# Pauli blocking of light scattering in a Fermi gas of strontium-87

## Problem

A uniform gas of $^{87}$Sr atoms of mass $m$ = 87 amu has the total density $n$ = 5 × 10¹⁴ cm$^{-3}$ and the temperature $T$ = 100 nK. The atoms populate equally an assumed number $\nu$ = 10 of degenerate internal states. They scatter unpolarised light of assumed wavelength $\lambda$ = 460 nm and wave number $k=2\pi/\lambda$. All numerical results belong to this model, whose premises are:

- The atoms do not interact and are in grand canonical equilibrium, in the thermodynamic limit.
- Light scatters in the first Born approximation, with an amplitude that neither depends on the internal state nor changes it.
- A single atom scatters at the total rate $w$ with the dipole pattern $(3/16\pi)(1+\cos^2\theta)$, where $\theta$ is the scattering angle.
- The photon's change of frequency is neglected, so the gas receives a wave vector of magnitude $q=2k\sin(\theta/2)$.

Find:

1. the variance of the atom number divided by its mean $N$, for this gas and for a two-dimensional gas at the same ratio of temperature to Fermi temperature;
2. the pair distribution $g(r)$ at $T=0$, with the depth, half-depth radius and atom deficit of its hole;
3. the factor by which Fermi statistics changes the scattering rate for $\theta\to0$ and at $\theta=\pi/6$, $\pi/2$ and $\pi$, both at $T=0$ and at the given temperature, and the factor for the total rate at $T=0$.

## Results

A state of wave vector $\mathbf p$ has the energy $\varepsilon=\hbar^2p^2/2m$ and the mean occupation $f(\mathbf p)=1/(z^{-1}e^{\varepsilon/k_BT}+1)$, where $z=e^{\mu/k_BT}$ and $\mu$ is the chemical potential. Define

$$k_F=\left(\frac{6\pi^2n}{\nu}\right)^{1/3},\qquad k_BT_F=\frac{\hbar^2k_F^2}{2m},\qquad t=\frac{T}{T_F},\qquad f_s(z)=\frac1{\Gamma(s)}\int_0^\infty\frac{y^{s-1}\,dy}{z^{-1}e^y+1}.$$

In two dimensions $k_F$ is fixed by the areal density $n_2=\nu k_F^2/4\pi$.

**Number fluctuations.** With the sum running over wave vectors and internal states $\sigma$,

$$\operatorname{Var}N=\sum_{\mathbf p,\sigma}f(1-f)=k_BT\left(\frac{\partial N}{\partial\mu}\right)_{T,V},\tag{1}$$

$$\frac{\operatorname{Var}N}{N}=\frac{f_{1/2}(z)}{f_{3/2}(z)}\simeq\frac{3t}{2}\ \ (\text{3D, last form for }t\to0),\qquad \frac{\operatorname{Var}N}{N}=t\left(1-e^{-1/t}\right)\ \ (\text{2D}).\tag{2}$$

The values are 0.253 in three dimensions and 0.173 in two, against 1 for a Poisson distribution.

**Exchange hole.** At $T=0$, with $j_1(y)=(\sin y-y\cos y)/y^2$,

$$g(r)=1-\frac9\nu\left[\frac{j_1(k_Fr)}{k_Fr}\right]^2.\tag{3}$$

For spin 1/2 the prefactor is 9/2. In the present gas the hole has the depth 0.10 and the half-depth radius 126 nm, and it lacks one atom.

**Light scattering.** The rate at angle $\theta$ is that of $N$ independent atoms multiplied by the static structure factor $S(q)$. At $T=0$,

$$S(q)=\frac{3q}{4k_F}-\frac{q^3}{16k_F^3}\quad(0<q<2k_F),\qquad S(q)=1\quad(q\ge2k_F).\tag{4}$$

| $\theta$ | $x=q/2k_F$ | $S$ at $T=0$ | $S$ at 100 nK |
|---|---|---|---|
| $\to0$ | $\to0$ | 0 | 0.253 |
| $\pi/6$ | 0.246 | 0.362 | 0.426 |
| $\pi/2$ | 0.673 | 0.857 | 0.858 |
| $\pi$ | 0.951 | 0.996 | 0.987 |

At $T=0$ the total rate is 0.761 times $Nw$.

## Solution

### Scales

In SI units $m$ = 1.44 × 10⁻²⁵ kg and $n/\nu$ = 5.00 × 10¹⁹ m$^{-3}$. Hence $k_F$ = 1.44 × 10⁷ m$^{-1}$, $k_BT_F$ = 7.94 × 10⁻³⁰ J, $T_F$ = 575 nK and $t$ = 0.174. The light has $k$ = 1.37 × 10⁷ m$^{-1}$, so $\kappa=k/k_F$ = 0.951.

### 1. Number fluctuations

In the grand canonical ensemble the occupations of different states are independent. Each is 0 or 1 and therefore equals its own square, so its variance is $f-f^2$. The variances add, and $k_BT\,\partial f/\partial\mu=f(1-f)$. This proves (1).

In three dimensions, replacing the sum over $\mathbf p$ by $V\int d^3p/(2\pi)^3$ gives

$$N=\frac{\nu V}{\Lambda^3}f_{3/2}(z),\qquad \Lambda=\left(\frac{2\pi\hbar^2}{mk_BT}\right)^{1/2}.$$

Since $k_BT\,\partial/\partial\mu=z\,\partial/\partial z$ and $z\,df_s/dz=f_{s-1}$, equation (1) yields the ratio $f_{1/2}/f_{3/2}$. The fugacity follows from

$$f_{3/2}(z)=\frac{n\Lambda^3}{\nu}=\frac{4}{3\sqrt\pi}\,t^{-3/2}.$$

For $\eta=\ln z\gg1$ the Sommerfeld expansion reads

$$f_s=\frac{\eta^s}{\Gamma(s+1)}\left[1+\frac{\pi^2s(s-1)}{6\eta^2}+\dots\right].$$

It gives $\eta=t^{-1}(1-\pi^2t^2/12+\dots)$ and

$$\frac{f_{1/2}}{f_{3/2}}=\frac{3}{2\eta}\left(1-\frac{\pi^2}{6\eta^2}+\dots\right)=\frac{3t}{2}\left(1-\frac{\pi^2t^2}{12}+\dots\right).$$

Here $\Lambda$ = 592 nm and $f_{3/2}$ = 10.4. Numerical inversion gives $\eta$ = 5.60, so that $f_{1/2}$ = 2.63 and $\operatorname{Var}N/N$ = 0.253. The leading term $3t/2$ is 0.261.

In two dimensions the momentum integral is elementary:

$$n_2=\nu\int\frac{d^2p}{(2\pi)^2}f=\frac{\nu k_F^2t}{4\pi}\ln(1+z).\tag{5}$$

Thus $\ln(1+z)=1/t$, and (1) gives

$$\frac{\operatorname{Var}N}{N}=\frac{z}{(1+z)\ln(1+z)}=t\left(1-e^{-1/t}\right),$$

which equals 0.173 and completes the proof of (2).

### 2. Exchange hole

In terms of the field operators $\psi_\sigma$, the pair distribution is defined by

$$n^2g(r)=\sum_{\sigma,\sigma'}\left\langle\psi_\sigma^\dagger(\mathbf r)\,\psi_{\sigma'}^\dagger(0)\,\psi_{\sigma'}(0)\,\psi_\sigma(\mathbf r)\right\rangle.$$

Wick's theorem holds for the ideal gas in this ensemble. The direct contraction gives $n^2$. The exchange contraction carries a minus sign and requires $\sigma=\sigma'$, so it contributes $\nu$ equal terms $-(n/\nu)^2G^2$:

$$g(r)=1-\frac{G(r)^2}{\nu},\qquad G(r)=\frac\nu n\int\frac{d^3p}{(2\pi)^3}f(\mathbf p)\,e^{i\mathbf p\cdot\mathbf r}.\tag{6}$$

At $T=0$ the occupation is 1 for $p<k_F$ and 0 beyond, so

$$G(r)=\frac{3}{k_F^3}\int_0^{k_F}p^2\,\frac{\sin pr}{pr}\,dp=\frac{3j_1(k_Fr)}{k_Fr},$$

which proves (3). Because $G(0)=1$, the depth is $1/\nu$ and $g(0)$ = 0.90. Half depth, $G^2=1/2$, is reached at $k_Fr$ = 1.81, that is, at $r$ = 126 nm.

Parseval's theorem applied to (6) gives the atom deficit:

$$n\int[1-g(r)]\,d^3r=\frac\nu n\int\frac{d^3p}{(2\pi)^3}f^2=1-\frac{\operatorname{Var}N}{N}.$$

The deficit is one atom at $T=0$, where $f^2=f$, and 0.747 of an atom at 100 nK.

### 3. Light scattering

A photon that transfers the wave vector $\mathbf q\ne0$ acts on the gas through $\rho_{\mathbf q}=\sum_{\mathbf p,\sigma}c^\dagger_{\mathbf p+\mathbf q,\sigma}c_{\mathbf p,\sigma}$, where $c^\dagger$ and $c$ create and annihilate atoms. The golden rule, summed over the final states of the gas, makes the rate $W$ proportional to $\langle\rho_{\mathbf q}^\dagger\rho_{\mathbf q}\rangle$, which is 1 for a single atom. Hence

$$\frac{dW}{d\Omega}=Nw\,\frac{3}{16\pi}(1+\cos^2\theta)\,S(q),\qquad S(q)=\frac{\langle\rho_{\mathbf q}^\dagger\rho_{\mathbf q}\rangle}{N}.$$

A term survives the average when $\rho_{\mathbf q}^\dagger$ returns the displaced atom to its original state, so

$$S(q)=\frac\nu n\int\frac{d^3p}{(2\pi)^3}f(\mathbf p)\,[1-f(\mathbf p+\mathbf q)].\tag{7}$$

The factor $1-f$ is the Pauli blocking of the recoil state. By (6) and the convolution theorem, (7) equals $1+n\int(g-1)e^{-i\mathbf q\cdot\mathbf r}d^3r$. Comparison with (1) gives $S(q\to0)=\operatorname{Var}N/N$, the first row of the table.

**Zero temperature.** Here $1-S$ is the volume common to two Fermi spheres whose centres are $q$ apart, divided by the volume of one. For $x=q/2k_F\ge1$ they do not overlap. For $x<1$ the common region consists of two caps, and in units of $k_F$

$$1-S=\frac{3}{4\pi}\cdot2\int_x^1\pi(1-v^2)\,dv=1-\frac32x+\frac12x^3.$$

This proves (4). Inserting $x=\kappa\sin(\theta/2)$ gives the third column of the table.

**Finite temperature.** Let $p_\parallel$ be the component of $\mathbf p$ along $\mathbf q$, and put $u=(p_\parallel+q/2)/k_F$. The energy transfer is $4ux\,k_BT_F$, independent of the transverse components. With $f'=f(\mathbf p+\mathbf q)$, the Fermi function obeys

$$f(1-f')=\frac{f-f'}{1-e^{-4ux/t}}=\frac{f-f'}{2}\left[1+\coth\frac{2ux}{t}\right].$$

The transverse integrals of $f$ and $f'$ have the form (5), and their difference is odd in $u$. The first term in the bracket therefore drops out of (7), leaving

$$S=\frac{3t}{4}\int_0^\infty\coth\left(\frac{2ux}{t}\right)\ln\frac{1+ze^{-(u-x)^2/t}}{1+ze^{-(u+x)^2/t}}\,du.$$

Numerical integration with $t$ = 0.174 and $\ln z$ = 5.60 gives the last column. Relative to $T=0$, the given temperature weakens the blocking at $\theta=\pi/6$ and strengthens it at $\theta=\pi$.

The structure factor at $T=0$ is compared in the figure with that at 100 nK over all scattering angles, for fixed $\kappa$ = 0.951. Blocking is strongest in the forward direction, where $S$ vanishes at $T=0$ but tends to $\operatorname{Var}N/N$ = 0.253 at the given temperature. The curves cross near $\theta=\pi/2$, and in backscattering both lie just below the value 1 of independent atoms.

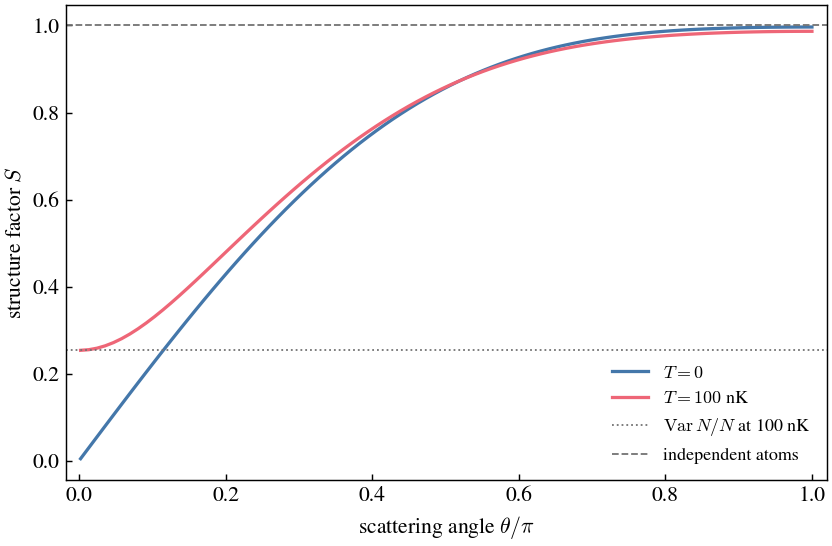

**Total rate at zero temperature.** Since $\kappa<1$, the cubic form of (4) holds at every angle. With $s=\sin(\theta/2)$ one has $d\Omega=8\pi s\,ds$ and $1+\cos^2\theta=2(1-2s^2+2s^4)$, so

$$\frac{W}{Nw}=3\int_0^1s\,(1-2s^2+2s^4)\left(\frac32\kappa s-\frac12\kappa^3s^3\right)ds=\frac{69}{70}\kappa-\frac{43}{210}\kappa^3.$$

For $\kappa$ = 0.951 this ratio is 0.761: at $T=0$ Pauli blocking removes 23.9 % of the scattering of the model gas.